Perturbative and self-consistent Breit interaction in Dirac–Hartree–Fock theory

The Breit interaction can enter a Dirac–Hartree–Fock (DHF) calculation in two ways. It can be added as an expectation value over Coulomb spinors, or it can be part of the operator that determines the spinors. The two total energies agree through first order in the Breit interaction. Spinor energies and one-electron properties differ already at first order, because the spinors respond.

1. Premises and conventions

Hartree atomic units are used in the derivation. The one-electron operator h is the Dirac operator cα·p + (β − 1)c² plus the nuclear attraction. The two-electron operator is g + λb, with

g(1,2) = 1/r₁₂,
b(1,2) = −(1/(2r₁₂)) [α₁·α₂ + (α₁·r₁₂)(α₂·r₁₂)/r₁₂²].   (1)

This b is the frequency-independent Breit operator in Coulomb gauge. The number λ counts orders: λ = 0 is the Coulomb problem and λ = 1 the full one.

The spinors are expanded in a finite orthonormal set. Indices i, j denote occupied core spinors, a and b as indices denote unoccupied spinors of positive or negative energy, and p, q denote any spinor. Integrals are

⟨pq|g|rs⟩ = ∫∫ p†(1) q†(2) g(1,2) r(1) s(2),   ⟨pq||rs⟩ = ⟨pq|g|rs⟩ − ⟨pq|g|sr⟩,   (2)

and ⟨pq||rs⟩_B is the same difference with b in place of g. The energy of a single determinant is

E_λ = E_C + λW,
E_C = Σᵢ ⟨i|h|i⟩ + ½ Σᵢⱼ ⟨ij||ij⟩,   W = ½ Σᵢⱼ ⟨ij||ij⟩_B.   (3)

The core is a closed-shell determinant. It is a stationary point of E_C, and the second-derivative matrix of E_C with respect to occupied–unoccupied rotations is invertible there. A minimum is not required.

2. The stationary condition

Rotate the occupied spinors by |i⟩ → |i⟩ + Σₐ κₐᵢ|a⟩ + O(κ²), where the higher terms preserve orthonormality. Each occupied spinor appears once in the one-electron sum and twice in the pair sum, and the factor ½ removes the latter duplication. Hence

δE_λ = Σₐᵢ (κₐᵢ* Fₐᵢ + κₐᵢ Fᵢₐ) + O(κ²),   (4)

with the Fock operator F = h + v_C + λb_HF, where

⟨p|v_C|q⟩ = Σᵢ ⟨pi||qi⟩,   ⟨p|b_HF|q⟩ = Σᵢ ⟨pi||qi⟩_B.   (5)

Since the κₐᵢ are arbitrary complex numbers, stationarity means Fₐᵢ = 0 for every pair a, i. The occupied and unoccupied blocks can then be diagonalised separately, which gives F|p⟩ = εₚ|p⟩.

In a closed-shell core the direct part of b_HF vanishes. Time reversal changes the sign of p†αp, so the currents of Kramers partners cancel in Σᵢ i†αi. The mean field b_HF of this core is therefore an exchange operator.

3. Total energy

Collect the real and imaginary parts of all κₐᵢ in a real vector x, with x = 0 at the Coulomb solution. Taylor expansion gives

E_C(x) = E₀ + ½ xᵀHx + O(x³),   W(x) = W₀ + gᵀx + O(x²).   (6)

Here H is the matrix of second derivatives, and the vector g is the gradient of W. The linear term of E_C is absent by stationarity. The condition ∂E_λ/∂x = 0 reads Hx + λg + O(x²) + O(λx) = 0. Because H is invertible, the implicit function theorem gives one smooth solution near x = 0:

x_λ = λx′ + O(λ²),   Hx′ = −g.   (7)

Insert it in E_λ. The quadratic Coulomb term gives ½λ² x′ᵀHx′ = ½λ² gᵀH⁻¹g, and the linear Breit term gives λ² gᵀx′ = −λ² gᵀH⁻¹g. All other terms are of third order. Therefore

E_λ(x_λ) = E₀ + λW₀ − ½λ² gᵀH⁻¹g + O(λ³).   (8)

The perturbative total energy is E₀ + λW₀. The two treatments thus differ from second order onward. The sign of the second-order difference is fixed if H is definite: it is negative or zero for a positive definite H.

4. Response of the core

The same response can be written with integrals. Let κₐᵢ = λXₐᵢ + O(λ²). To first order,

|i_λ⟩ = |i⟩ + λ Σₐ Xₐᵢ|a⟩,   |a_λ⟩ = |a⟩ − λ Σᵢ Xₐᵢ*|i⟩,   (9)

where the second relation follows from orthogonality to the first. The Fock operator changes explicitly through λb_HF and implicitly through the occupied spinors in v_C. Differentiating the bra and the ket of each occupied spinor in (5) gives, at λ = 0,

F′ₚq = ⟨p|b_HF|q⟩ + Σⱼb [X_bj ⟨pj||qb⟩ + X_bj* ⟨pb||qj⟩].   (10)

The implicit change of λb_HF is of second order and does not enter. Now require ⟨a_λ|F_λ|i_λ⟩ = 0. Its first-order part contains F′ₐᵢ, the term εₐXₐᵢ from the changed ket and the term −εᵢXₐᵢ from the changed bra. The coupled-perturbed equations follow:

(εₐ − εᵢ)Xₐᵢ + Σⱼb [X_bj ⟨aj||ib⟩ + X_bj* ⟨ab||ij⟩] = −⟨a|b_HF|i⟩.   (11)

They express the vanishing gradient of E_λ, so together with their complex conjugates they are equivalent to Hx′ = −g.

5. Spinor energies

Let |p_λ⟩ be a normalised eigenvector of F_λ. Differentiating εₚ = ⟨p_λ|F_λ|p_λ⟩ gives ⟨p|F′|p⟩ plus εₚ times the derivative of the norm, which is zero. With (10),

ε′ₚ = ⟨p|b_HF|p⟩ + Rₚ,   Rₚ = 2 Re Σⱼb X_bj ⟨pj||pb⟩.   (12)

The first term is what the perturbative treatment gives. The second is a Coulomb energy, yet it is of first order in the Breit interaction: b_HF distorts the core, and the distorted core changes the Coulomb mean field felt by p.

Stationarity does not remove Rₚ. Take a valence spinor v outside the core. Adding it to the determinant without changing the core raises the energy by

⟨v|h|v⟩ + Σⱼ (⟨vj||vj⟩ + λ⟨vj||vj⟩_B) = ⟨v|F|v⟩ = ε_v,   (13)

since ⟨vv||vv⟩ = 0. The spinor energy is thus a difference of two energies with the same core spinors. The core makes the smaller system stationary, while the added energy can have a nonzero gradient r_v with respect to core rotations. In the notation of Section 3,

R_v = r_vᵀx′ = −r_vᵀH⁻¹g.   (14)

Here r_v is the gradient of ⟨v|v_C|v⟩ with v held fixed. Because H is symmetric, R_v also equals gᵀy_v with Hy_v = −r_v. The vector y_v is the linear Coulomb response of the core to the valence electron, so R_v can be obtained as a change of the core's Breit energy in that response.

6. One-electron properties

Let d be a Hermitian one-electron operator that does not depend on λ. Its core expectation value Σᵢ⟨i|d|i⟩ has the derivative

d′_core = 2 Re Σₐᵢ Xₐᵢ ⟨i|d|a⟩.   (15)

For a valence spinor v that is nondegenerate in its symmetry block, first-order perturbation theory for F_λ gives

d′_v = 2 Re Σ_{p≠v} ⟨v|d|p⟩ F′ₚᵥ/(ε_v − εₚ),   (16)

where p runs over the other spinors of that block. The diagonal element ⟨v|b_HF|v⟩ does not occur: it shifts the energy, while the off-diagonal elements of F′ change the spinor. These elements contain both b_HF and the Coulomb relaxation from (10). Expectation values of d over unchanged Coulomb spinors have no such first-order change.

7. The 6p splitting

Treat Tl as a closed-shell spherical core plus one 6p electron whose spinors are eigenvectors of the core Fock operator. The operator b is rotationally invariant and the solution branch (7) is unique, so the core stays spherical. The operator F_λ then has no elements between different angular symmetries or different magnetic quantum numbers, and (12) applies to each 6p level. With Δ = ε(6p3/2) − ε(6p1/2),

Δ′ = [⟨b_HF⟩₃/₂ − ⟨b_HF⟩₁/₂] + [R₃/₂ − R₁/₂].   (17)

The first bracket is the perturbative shift of the splitting. The second is the additional first-order shift in the self-consistent treatment.

8. Numerical illustration: a model of the 6p splitting

The following model has a single core rotation. All its parameters are assumed, and its results belong to the model, not to the Tl atom.

The core has one occupied Kramers pair of type s and one unoccupied positive-energy pair of type t. Both partners rotate by the same real angle θ, so each occupied spinor is s cos θ + t sin θ. The Coulomb integrals are assumed to have the form U qₚᵣ q_qs and to conserve the partner label in each factor, with q_ss = 1, q_tt = τ and q_st = χ. The one-electron elements are h_ss = 0, h_tt = D and h_st = −Uχ. Exchange between the two partners vanishes by label conservation, so

E_C(θ) = 2D sin²θ − 4Uχ sin θ cos θ + U q(θ)²,
q(θ) = cos²θ + τ sin²θ + 2χ sin θ cos θ.   (18)

The derivative at θ = 0 is −4Uχ + 4Uχ = 0, so s is the Coulomb solution. The second derivative there is

H = 4D + 8Uχ² − 4U(1 − τ).   (19)

Equation (11) gives the same result. The orbital-energy gap is D + U(2τ − 1) − Uχ², and the response integrals add U(3χ² − τ). Their sum is H/4; the factor 4 arises from two partners and from the bra and ket variation of each.

The core Breit energy is assumed to be W(θ) = B m(θ)², with m(θ) = cos²θ + 2η sin θ cos θ. Its gradient at θ = 0 is g = 4Bη, and (7) becomes

θ′ = −4Bη/H.   (20)

Each 6p level k = 1/2 or 3/2 has one fixed radial spinor and the assumed energy

ε_k = ε_k⁰ + C_k[q(θ) − 1] + λB_k m(θ).   (21)

Here C_k is the Coulomb repulsion by the undistorted core, and B_k = ⟨b_HF⟩_k at θ = 0. Since q′(0) = 2χ,

ε′_k = B_k + 2χC_kθ′.   (22)

The assumed values are:

Core energies: D = 100 eV, U = 40 eV, B = 0.5 eV
Core coefficients: τ = 0.5, χ = 0.2, η = 0.5
Coulomb repulsion: C₁/₂ = 10 eV, C₃/₂ = 6 eV
Direct Breit shifts: B₁/₂ = 12 meV, B₃/₂ = 4 meV
Coulomb splitting: Δ₀ = 1 eV

From (19) and (20), H = 332.8 eV and θ′ = −0.00300 rad. The contributions at λ = 1 are:

Direct shift of 6p1/2: 12 meV
Relaxation shift of 6p1/2: −12.0 meV
Direct shift of 6p3/2: 4 meV
Relaxation shift of 6p3/2: −7.21 meV
Direct change of the splitting: −8 meV
Relaxation change of the splitting: 4.81 meV
Total first-order change of the splitting: −3.19 meV

The splitting is therefore 0.9920 eV with perturbative Breit and 0.9968 eV with the first-order relaxation included. Relaxation opposes the direct change and cancels 60.1 percent of it. Solving dE_λ/dθ = 0 at λ = 1 without expansion gives a change of −3.14 meV in the splitting; its difference from the first-order total comes from higher orders in λ.

The core energy behaves differently. Its first-order Breit term is W₀ = 500 meV, and the second-order term −g²/(2H) is −1.50 meV. The core expectation value of q, summed over both electrons, changes at first order by 4χθ′ = −0.00240, whereas the perturbative treatment leaves it at 2. In this model the same small rotation enters the core energy at second order and both the 6p splitting and the core property at first order.

How do the two treatments part as the Breit interaction is switched on? The figure shows the self-consistent minus the perturbative value of the 6p splitting and of the core energy against λ, from the unexpanded solution of dE_λ/dθ = 0 with all model parameters at the values assumed above. The difference in the splitting grows almost linearly from the start, while that in the core energy leaves zero with a horizontal tangent and curves downward.

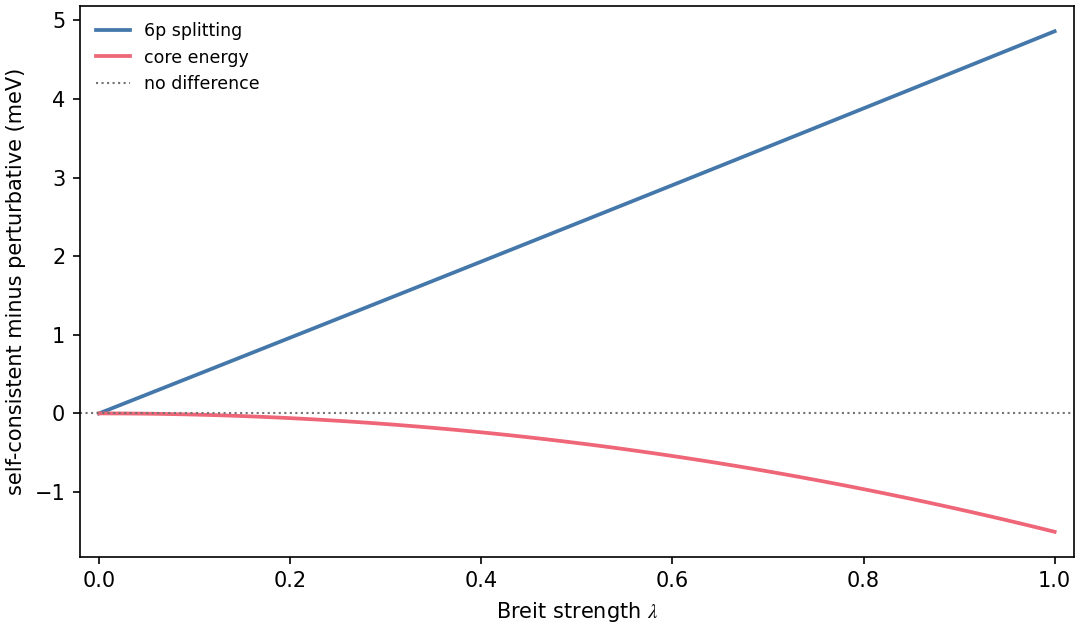

